SOLUTION KEY: EXCHANGE BETWEEN TWO DOTS OF DIFFERENT VALLEY PHASE

Question. A model Si-MOS double dot holds one electron in each dot. Both dots have valley splitting E_V = 0.5 meV, and their valley phases differ by p = 0.3 rad. The assumed tunnel amplitude is t₀ = 0.02 meV and the assumed charging energy is U = 5 meV. Both electrons start in the lower valley states. Find the exchange energy J = E(triplet) − E(singlet) at lowest order in t₀ by two methods, evaluate it, and state what each method assumes.

Answer. J = 4t₀² cos²(p/2)/U.

PART 1. MODEL AND HOPPING AMPLITUDES

Each dot d = L, R has one orbital and two bare valley states |d,a⟩ and |d,b⟩. The valley Hamiltonian of dot d is

H_d = −(E_V/2) ( e^{iφ_d} |d,b⟩⟨d,a| + e^{−iφ_d} |d,a⟩⟨d,b| ).

Its eigenstates are

lower: |d,g⟩ = ( |d,a⟩ + e^{iφ_d} |d,b⟩ )/√2, energy −E_V/2
upper: |d,e⟩ = ( |d,a⟩ − e^{iφ_d} |d,b⟩ )/√2, energy +E_V/2.

The phase difference is p = φ_R − φ_L. Tunnelling conserves the bare valley and the spin:

W = t₀ ( |R,a⟩⟨L,a| + |R,b⟩⟨L,b| ) + Hermitian conjugate, with t₀ real.

Taking matrix elements between valley eigenstates gives

⟨R,g|W|L,g⟩ = t₀(1 + e^{−ip})/2 = t₀ e^{−ip/2} cos(p/2)
⟨R,e|W|L,g⟩ = t₀(1 − e^{−ip})/2 = i t₀ e^{−ip/2} sin(p/2).

For hops from R to L, p is replaced by −p, so the magnitudes are the same. Write α = ⟨R,g|W|L,g⟩ and β = ⟨R,e|W|L,g⟩. Then

|α|² = t₀² cos²(p/2), |β|² = t₀² sin²(p/2).

Two electrons in one dot cost the energy U > 0 relative to one electron in each dot, before valley energies are added. U is the same for both dots and for every valley and spin combination. This last premise sets the intradot valley exchange to zero. There is no magnetic field and no spin–orbit coupling.

With W switched off, the starting states have energy E₀ = −E_V.

PART 2. FIRST DERIVATION: LEVEL SHIFTS OF TRIPLET AND SINGLET

Let L†gσ create an electron of spin σ in |L,g⟩, and similarly for the other states. The starting states are

|T₊⟩ = L†g↑ R†g↑ |0⟩
|S⟩ = ( L†g↑ R†g↓ − L†g↓ R†g↑ )|0⟩/√2.

W conserves total spin, so the two sectors do not mix, and the three triplet components have equal energies. Within each sector and spin component, the starting state is the sole state of energy E₀. Nondegenerate perturbation theory therefore applies. The first-order shift vanishes because W changes the dot occupations. The second-order shift is

δ = − Σ_m |⟨m|W|start⟩|² / (E_m − E₀).

Intermediate energies. Two electrons in the lower valley state of one dot have energy U − E_V, which is U above E₀. One lower and one upper electron in the same dot have energy U, which is U + E_V above E₀.

Triplet. Let the left electron hop, so that L†g↑ becomes α R†g↑ + β R†e↑. The first term gives R†g↑R†g↑ = 0 by the Pauli principle. The second gives the normalised state R†e↑R†g↑|0⟩ with amplitude β. The hop of the right electron contributes equally. Hence

δ_T = −2t₀² sin²(p/2)/(U + E_V).

Singlet, hop into the upper valley. The left electron's hop gives

β ( R†e↑ R†g↓ − R†e↓ R†g↑ )|0⟩/√2.

This state is normalised apart from β, and its energy is the same as in the triplet case. With the mirror hop, the contribution is again −2t₀² sin²(p/2)/(U + E_V).

Singlet, hop into the lower valley. The left electron's hop gives

α ( R†g↑ R†g↓ − R†g↓ R†g↑ )|0⟩/√2 = √2 α R†g↑ R†g↓ |0⟩,

because the creation operators anticommute. The squared amplitude is 2|α|², and the mirror hop doubles the sum. The contribution is −4t₀² cos²(p/2)/U.

The total singlet shift is

δ_S = −4t₀² cos²(p/2)/U − 2t₀² sin²(p/2)/(U + E_V).

Subtraction removes the upper-valley term:

J = δ_T − δ_S = 4t₀² cos²(p/2)/U.

The subtraction δ_T − δ_S is the vertical distance between the two curves, which show the second-order level shifts in units of t₀²/U against p, with t₀ = 0.02 meV, U = 5 meV and E_V = 0.5 meV held fixed. The distance is largest for equal valley phases and closes at p = π, where only the upper-valley shift common to both levels remains.

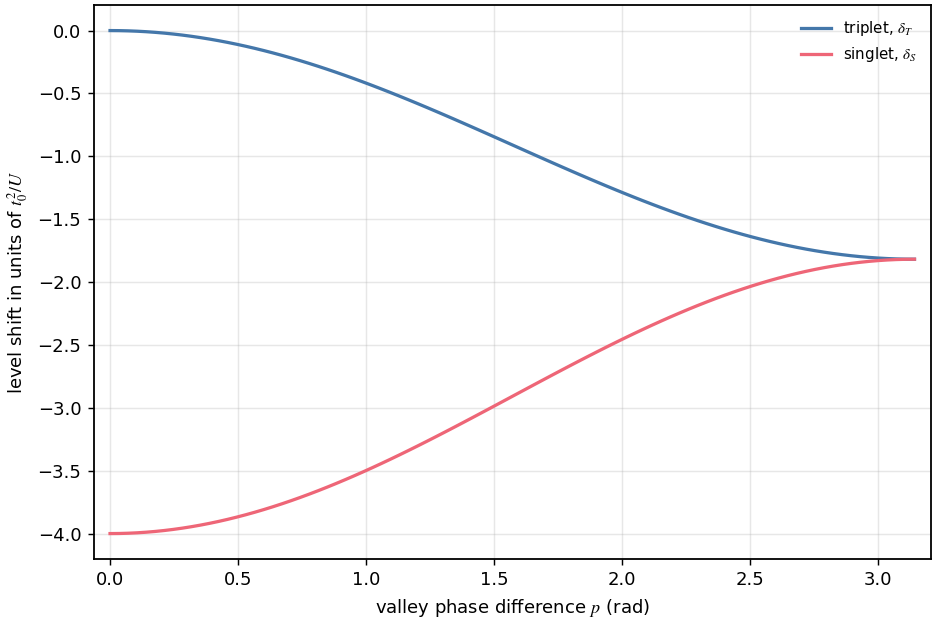

PART 3. SECOND DERIVATION: SWAP AMPLITUDE IN IMAGINARY TIME

The Hamiltonian H does not act on spin. Label the electrons 1 and 2 and let H act on their spatial states. Define

|X⟩ = |L,g⟩₁ |R,g⟩₂, |Y⟩ = |R,g⟩₁ |L,g⟩₂.

The combination |+⟩ = (|X⟩ + |Y⟩)/√2 is symmetric and belongs to the spin singlet. The combination |−⟩ = (|X⟩ − |Y⟩)/√2 is antisymmetric and belongs to the triplet.

Step 1: relate J to a swap. For imaginary time s, with the dimension of inverse energy, define

A(s) = e^{E₀s} ⟨Y| e^{−Hs} |X⟩.

H commutes with the interchange of labels, so the cross terms between |+⟩ and |−⟩ vanish:

A(s) = ½ e^{E₀s} [ ⟨+|e^{−Hs}|+⟩ − ⟨−|e^{−Hs}|−⟩ ].

Expand each term in energy eigenstates. Through order t₀²,

e^{E₀s} ⟨±|e^{−Hs}|±⟩ = 1 − w_± − δ_± s + decaying terms.

Here δ_± is the level shift and w_± is the weight lost to states with a doubly occupied dot. Those states lie at least U above E₀, so their terms decay. The part of A(s) that grows linearly with s therefore has the slope

½(δ_− − δ_+) = J/2.

Step 2: calculate the swap. The second-order term of the Dyson series is

A(s) = Σ_m ⟨Y|W|m⟩⟨m|W|X⟩ ∫₀ˢ ds₂ ∫₀^{s₂} ds₁ e^{−Δ_m(s₂−s₁)},

where W now acts on either electron and Δ_m = E_m − E₀. The two factors of −1 from the series cancel.

To turn |X⟩ into |Y⟩, both electrons must change dots. With two hops available, each electron hops once. The first electron to hop must land directly in its final state, which is a lower valley state, since nothing changes its valley state before the second hop ends the sequence. Two intermediate states remain:

|R,g⟩₁|R,g⟩₂ if electron 1 hops first
|L,g⟩₁|L,g⟩₂ if electron 2 hops first.

Both have Δ_m = U, and both have the amplitude product αα* = t₀² cos²(p/2). The time integral gives

A(s) = 2t₀² cos²(p/2) [ s/U − (1 − e^{−Us})/U² ].

Step 3: compare slopes. The linear part has slope 2t₀² cos²(p/2)/U. Setting this equal to J/2 gives

J = 4t₀² cos²(p/2)/U.

Upper-valley hops do not enter this calculation: an electron whose single hop takes it into an upper valley state is still there at the end, whereas both electrons of |Y⟩ are in lower valley states.

PART 4. VALUE FOR THE MODEL DOUBLE DOT

cos²(p/2) = 0.9777
J = 3.129 × 10⁻⁴ meV
J/h = 7.56 × 10⁷ Hz

Relative to equal valley phases, J is reduced by 2.23 percent. The shift common to singlet and triplet is −3.25 × 10⁻⁶ meV, and it cancels from J. The valley splitting enters this common shift but not J at order t₀².

Check. In the basis of labelled electrons, the full Hamiltonian is a 16 × 16 matrix. Its two lowest eigenvalues differ by 3.128 × 10⁻⁴ meV. This value contains all orders in t₀ for the same model.

At p = π the amplitude α vanishes, and so does J at order t₀².

PART 5. WHAT EACH ROUTE ASSUMES

Both routes assume one orbital per dot, bare-valley-conserving tunnelling, spin-independent energies, equal charging energies for the two transfers, and lowest order in t₀ at fixed U > 0 and E_V > 0. For the stated parameters, t₀/U = 0.00400 and t₀²/(U E_V) = 1.60 × 10⁻⁴. The second ratio enters because two hops can raise one electron to the upper valley with one electron still in each dot. The coupling is of order t₀²/U and the gap is E_V, so the energy changes at order t₀⁴/(U²E_V).

The first route assumes that each starting level is nondegenerate within its spin sector. Its cancellation also needs equal excitation energies for the singlet and triplet with one lower and one upper electron in the same dot. If these energies were Δ_S and Δ_T, the same sums would give

J = 4t₀² cos²(p/2)/U + 2t₀² sin²(p/2) (1/Δ_S − 1/Δ_T).

Neglecting intradot valley exchange sets Δ_S = Δ_T = U + E_V and removes the second term.

The second route assumes that H commutes with the interchange of the spatial labels and that the linear growth of A(s) is read off at fixed order t₀². Its path count needs each electron to keep its valley state between hops. Intradot valley exchange would turn |R,e⟩₁|R,g⟩₂ into |R,g⟩₁|R,e⟩₂, after which electron 2 could hop to |L,g⟩. This would open a swap path through the upper valley, and the neglect of valley exchange closes it.